# Photodetachment of $\mathrm{O_2^-}$ to $\mathrm{O_2}$ X: the factor ½ between band shape and bond length

## 1. Model and conventions

**States.** The anion starts in its vibrational ground state $|0_i\rangle$. The neutral ends in level $|v_f\rangle$, $v=0,1,2,\dots$, of its electronic ground state X.

**Coordinate.** $R$ is the internuclear distance, with minima $R_i$ (anion) and $R_f$ (neutral). Set $x=R-R_i$ and $\Delta R=R_f-R_i$. The reduced mass is $\mu=m_\mathrm{O}/2$, with $m_\mathrm{O}$ = 16 amu.

**Potentials.** Both are harmonic with the same angular frequency $\omega$, and $x$ runs over the whole real line:

$$H_i=\frac{p_x^2}{2\mu}+\frac{\mu\omega^2x^2}{2},\qquad H_f=E_0+\frac{p_x^2}{2\mu}+\frac{\mu\omega^2(x-\Delta R)^2}{2}.$$

$E_0$ is the energy between the two minima. Rotation, recoil and spin splittings are left out.

**Energy axis.** The binding energy is $E_B=h\nu-E_\mathrm{kin}$, photon energy minus electron kinetic energy. Energy conservation gives

$$E_B(v)=E_0+(v+\tfrac12)\hbar\omega-\tfrac12\hbar\omega=E_0+v\hbar\omega .$$

The two zero-point energies cancel. The adiabatic line, $v=0$, lies at $E_0$.

**Intensities.** The electronic amplitude is taken as independent of $R$ and of the electron energy. The normalised line intensity is then

$$I(v)=|\langle v_f|0_i\rangle|^2,\qquad \sum_{v=0}^{\infty}I(v)=1 .$$

**Numbers.** The model has an assumed vibrational quantum $\hbar\omega$ = 0.16 eV. A made-up spectrum gives the ratio $r=I(1)/I(0)$ = 2.8. Wanted: $|\Delta R|$. All results below belong to this model.

## 2. Wrong attempt

> **Wrong.** This attempt contains a faulty line, and its bond-length change is wrong.

**W1.** Mass-weighted coordinate: $Q=\sqrt{\mu}\,x$, so the displacement is $\Delta Q=\sqrt{\mu}\,\Delta R$.

**W2.** Dimensionless coordinate: $q=\sqrt{\omega/\hbar}\,Q$, so the displacement is

$$d=\sqrt{\frac{\omega}{\hbar}}\,\Delta Q=\sqrt{\frac{\mu\omega}{\hbar}}\,\Delta R .$$

**W3.** Let $b$ be the lowering operator of the neutral. The anion ground state is a displaced ground state of the neutral, so $b|0_i\rangle=\alpha|0_i\rangle$. The displacement in dimensionless units is $d$, hence $\alpha=-d$.

**W4.** Write $c_v=\langle v_f|0_i\rangle$. From $\langle v_f|b=\sqrt{v+1}\,\langle (v+1)_f|$ follows

$$\sqrt{v+1}\;c_{v+1}=\alpha c_v,\qquad c_v=\frac{\alpha^v}{\sqrt{v!}}\,c_0 .$$

Normalisation gives $|c_0|^2=e^{-\alpha^2}$, and therefore

$$I(v)=e^{-S}\frac{S^v}{v!},\qquad S=\alpha^2 .$$

**W5.** With W3, $S=d^2=\mu\omega\,\Delta R^2/\hbar$.

**W6.** The ratio of the first two lines is $r=S$, so

$$|\Delta R|_\text{wrong}=\sqrt{\frac{\hbar r}{\mu\omega}} .$$

Wrong answer: $|\Delta R|$ = 0.0956 Å.

## 3. The symptom

Compute the band centroid twice.

**From the lines.** A Poisson distribution with parameter $S=r$ has mean $r$. The centroid lies above the adiabatic line by

$$\overline{E_B}-E_0=r\hbar\omega ,$$

which is 0.448 eV.

**From the potential.** Completeness of the levels $|v_f\rangle$ turns the intensity-weighted sum into an expectation value:

$$\sum_v I(v)\left[E_0+(v+\tfrac12)\hbar\omega\right]=\langle 0_i|H_f|0_i\rangle .$$

Expand the square in $H_f$:

$$H_f=H_i+E_0-\mu\omega^2\Delta R\,x+\tfrac12\mu\omega^2\Delta R^2 .$$

In $|0_i\rangle$ the mean of $H_i$ is $\hbar\omega/2$ and the mean of $x$ is zero. Hence

$$\overline{E_B}-E_0=\tfrac12\mu\omega^2\Delta R^2 .$$

This is the potential energy of the neutral at the anion's equilibrium distance, counted from the neutral's minimum. Insert the answer of W6:

$$\tfrac12\mu\omega^2\cdot\frac{\hbar r}{\mu\omega}=\tfrac12 r\hbar\omega ,$$

which is 0.224 eV.

The same centroid has come out with two values, one half of the other. The quotient 2 contains neither $r$ nor $\mu$ nor $\omega$, so no change of the input data removes it.

**Where to look.** The first value uses the Poisson form, which W4 yields for any real $\alpha$. The second inserts the $|\Delta R|$ of W6 into $\tfrac12\mu\omega^2\Delta R^2$, a formula derived without W3 and W4. The conflict enters where $\alpha$ is tied to $\Delta R$.

**A check that misses the slip.** The Poisson form gives

$$\frac{I(v+1)}{I(v)}=\frac{S}{v+1} .$$

Each neighbouring pair of lines thus returns the same $S$. This agreement tests the shape of the progression. It leaves the step from $S$ to $\Delta R$ untested.

## 4. The faulty line

The faulty line is W3: $\alpha=-d$.

It treats a shift of $q$ by $d$ as a shift of the lowering operator by $d$. That would require a lowering operator $q+ip$, where $p=-i\,\partial/\partial q$ and $[q,p]=i$. Its commutator is

$$[\,q+ip,\;q-ip\,]=-i[q,p]+i[p,q]=2 .$$

The factor $\sqrt{v+1}$ in W4 requires the commutator 1. The normalised operator of the anion is therefore

$$a=\frac{q+ip}{\sqrt2},\qquad [a,a^\dagger]=1 .$$

A shift of $q$ by $d$ shifts this operator by $d/\sqrt2$. Squaring gives the lost factor ½ in $S$. W1, W2 and W4 stand; W5 and W6 inherit the fault.

## 5. Mended derivation

### Ladder operators

In the coordinate $q$ the two Hamiltonians are

$$H_i=\frac{\hbar\omega}{2}(p^2+q^2),\qquad H_f=E_0+\frac{\hbar\omega}{2}\left[p^2+(q-d)^2\right].$$

The lowering operator of the neutral is

$$b=\frac{(q-d)+ip}{\sqrt2}=a-\frac{d}{\sqrt2} .$$

Since $a|0_i\rangle=0$,

$$b|0_i\rangle=-\frac{d}{\sqrt2}\,|0_i\rangle,\qquad \alpha=-\frac{d}{\sqrt2} .$$

The recurrence of W4 now gives

$$\boxed{I(v)=e^{-S}\frac{S^v}{v!},\qquad S=\frac{d^2}{2}=\frac{\omega\,\Delta Q^2}{2\hbar}=\frac{\mu\omega\,\Delta R^2}{2\hbar}}$$

### The same result from wave functions

This route uses no ladder operator. Put $y=q-d$. The normalised functions are

$$\psi_v(y)=\frac{H_v(y)\,e^{-y^2/2}}{\sqrt{2^v v!\sqrt\pi}},\qquad \psi_0(q)=\pi^{-1/4}e^{-(y+d)^2/2},$$

with $H_v$ the Hermite polynomials of generating function

$$\sum_v H_v(y)\frac{t^v}{v!}=e^{2yt-t^2} .$$

Multiply the generating function by both Gaussians and integrate:

$$\int_{-\infty}^{\infty}e^{2yt-t^2}\,e^{-y^2/2}\,e^{-(y+d)^2/2}\,dy=\sqrt\pi\;e^{-d^2/4-dt} .$$

The coefficient of $t^v/v!$ on the right is $\sqrt\pi\,e^{-d^2/4}(-d)^v$. With the normalisation factors,

$$\langle v_f|0_i\rangle=e^{-d^2/4}\,\frac{(-d)^v}{\sqrt{2^v v!}} .$$

Its square is

$$I(v)=e^{-d^2/2}\,\frac{(d^2/2)^v}{v!} .$$

The parameter is $d^2/2$, as with the ladder operators. For $v=0$ the overlap carries $d^2/4$ and the intensity $d^2/2$; the wrong attempt has $d^2$ in the intensity.

### Centroid and variance

From the series,

$$\sum_v v\,I(v)=S,\qquad \sum_v v(v-1)\,I(v)=S^2 .$$

The variance of $v$ is $S^2+S-S^2=S$. On the energy axis:

- centroid: $S\hbar\omega$ above the adiabatic line;
- variance: $S(\hbar\omega)^2$.

Both agree with the potential picture. For the centroid,

$$S\hbar\omega=\frac{\mu\omega\,\Delta R^2}{2\hbar}\,\hbar\omega=\tfrac12\mu\omega^2\Delta R^2 .$$

For the variance, the expansion of $H_f$ in section 3 shows that, acting on $|0_i\rangle$, $H_f$ minus its mean equals $-\mu\omega^2\Delta R\,x$. With $\langle x^2\rangle=\hbar/(2\mu\omega)$,

$$\mu^2\omega^4\Delta R^2\cdot\frac{\hbar}{2\mu\omega}=\frac{\mu\omega\,\Delta R^2}{2\hbar}\,(\hbar\omega)^2=S(\hbar\omega)^2 .$$

The symptom is gone.

### Bond-length change

From $r=I(1)/I(0)=S$,

$$|\Delta R|=\sqrt{\frac{2\hbar r}{\mu\omega}} .$$

Mended answer: $|\Delta R|$ = 0.135 Å.

The intensities contain $\Delta R^2$, so they leave the sign of $\Delta R$ open.

## 6. One $S$, several displacements

Let $\sigma=\sqrt{\hbar/(2\mu\omega)}$ be the root-mean-square zero-point amplitude of $x$. It equals 0.0404 Å here.

| Displacement | Relation to $\Delta R$ | $S$ |
|---|---|---|
| bond length $\Delta R$ | — | $\mu\omega\,\Delta R^2/(2\hbar)$ |
| mass-weighted $\Delta Q$ | $\sqrt\mu\,\Delta R$ | $\omega\,\Delta Q^2/(2\hbar)$ |
| dimensionless $d$ | $\sqrt{\mu\omega/\hbar}\,\Delta R$ | $d^2/2$ |
| in zero-point amplitudes, $s$ | $\Delta R/\sigma$ | $s^2/4$ |
| ladder shift $\alpha$ | $-\sqrt{\mu\omega/(2\hbar)}\,\Delta R$ | $\alpha^2$ |

Both $d$, $s$ and $\alpha$ are pure numbers, so a check of units cannot tell them apart. The centroid $\tfrac12\mu\omega^2\Delta R^2=S\hbar\omega$ can: it fixes the factor in each row.

## 7. Size of the error

### From spectrum to bond length

| Quantity | Wrong | Mended |
|---|---|---|
| $\lvert\Delta R\rvert$ (Å) | 0.0956 | 0.135 |
| $\tfrac12\mu\omega^2\Delta R^2$ (eV) | 0.224 | 0.448 |
| centroid from the lines, $r\hbar\omega$ (eV) | 0.448 | 0.448 |

The wrong value is smaller by the factor $1/\sqrt2$. It falls short by 0.0396 Å, or 29.3 % of the mended value.

At $x=0$ the neutral's potential curve with the mended $\Delta R$ meets the centroid from the lines, while the curve with the wrong $\Delta R$ reaches only half that height. Both potentials are plotted from their minimum for $\hbar\omega$ = 0.16 eV, $m_\mathrm{O}$ = 16 amu and $r$ = 2.8, with the sign $\Delta R>0$ chosen for the drawing.

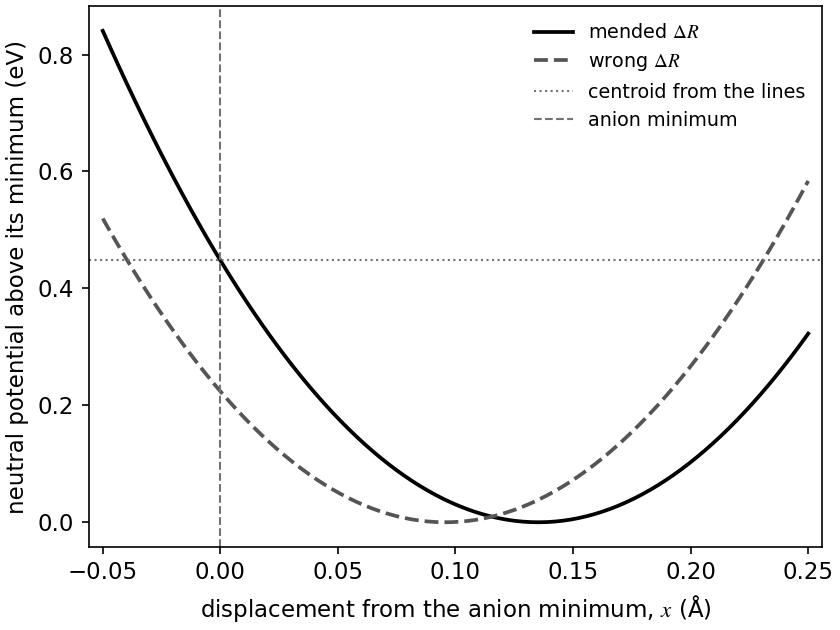

**Against the reading error.** Differentiating $|\Delta R|\propto\sqrt r$ gives, to first order,

$$\frac{\delta|\Delta R|}{|\Delta R|}=\frac12\,\frac{\delta r}{r} .$$

A made-up reading uncertainty $\delta r$ = 0.2 gives $\delta|\Delta R|$ = 0.00483 Å. The slip is 8.2 times as large. It acts like a reading of $r/2$ in place of $r$.

### From bond length to spectrum

Now take the mended $|\Delta R|$ as known and predict the band. The faulty formula returns $2S$ in place of $S$.

| $v$ | $I(v)$ with $S$ | $I(v)$ with $2S$ (wrong) |
|---|---|---|
| 0 | 0.0608 | 0.00370 |
| 1 | 0.170 | 0.0207 |
| 2 | 0.238 | 0.0580 |
| 3 | 0.222 | 0.108 |
| 4 | 0.156 | 0.152 |
| 5 | 0.0872 | 0.170 |
| 6 | 0.0407 | 0.158 |
| 7 | 0.0163 | 0.127 |

- **Adiabatic line.** The slip weakens it by the factor $e^{S}$ = 16.4.
- **Strongest line.** $I(v+1)>I(v)$ holds when $v+1<S$. For non-integer $S$ the maximum thus sits at the integer part of $S$. The slip moves it from $v$ = 2 to $v$ = 5.
- **Centroid.** It moves from 0.448 eV to 0.896 eV above the adiabatic line.
- **Standard deviation.** It grows from 0.268 eV to 0.379 eV, by the factor $\sqrt2$.

## 8. Problems with answers

**1.** Express $S$ through the force that acts on the coordinate $x$ in the neutral at the anion's equilibrium distance.

*Answer.* At $x=0$ the force is $F=-\partial V_f/\partial x=\mu\omega^2\Delta R$, with $V_f$ the potential in $H_f$. Eliminating $\Delta R$ from $S$ gives

$$S=\frac{F^2}{2\mu\hbar\omega^3} .$$

In the model, $|F|$ = 6.63 eV/Å.

**2.** The lines $v=1$ and $v=2$ are read instead of $v=0$ and $v=1$. Which formula gives $|\Delta R|$?

*Answer.* $I(2)/I(1)=S/2$, so $S=2I(2)/I(1)$ and

$$|\Delta R|=\sqrt{\frac{4\hbar}{\mu\omega}\,\frac{I(2)}{I(1)}} .$$

For the model band the ratio is 1.40, and $|\Delta R|$ is again 0.135 Å.

**3.** A calculation reports $d$ and uses $I(0)=e^{-d^2}$. Find the fault without a ladder operator.

*Answer.* The overlap of the two ground-state Gaussians is $e^{-d^2/4}$. Its square is $e^{-d^2/2}$, so the exponent $d^2$ is too large by a factor 2.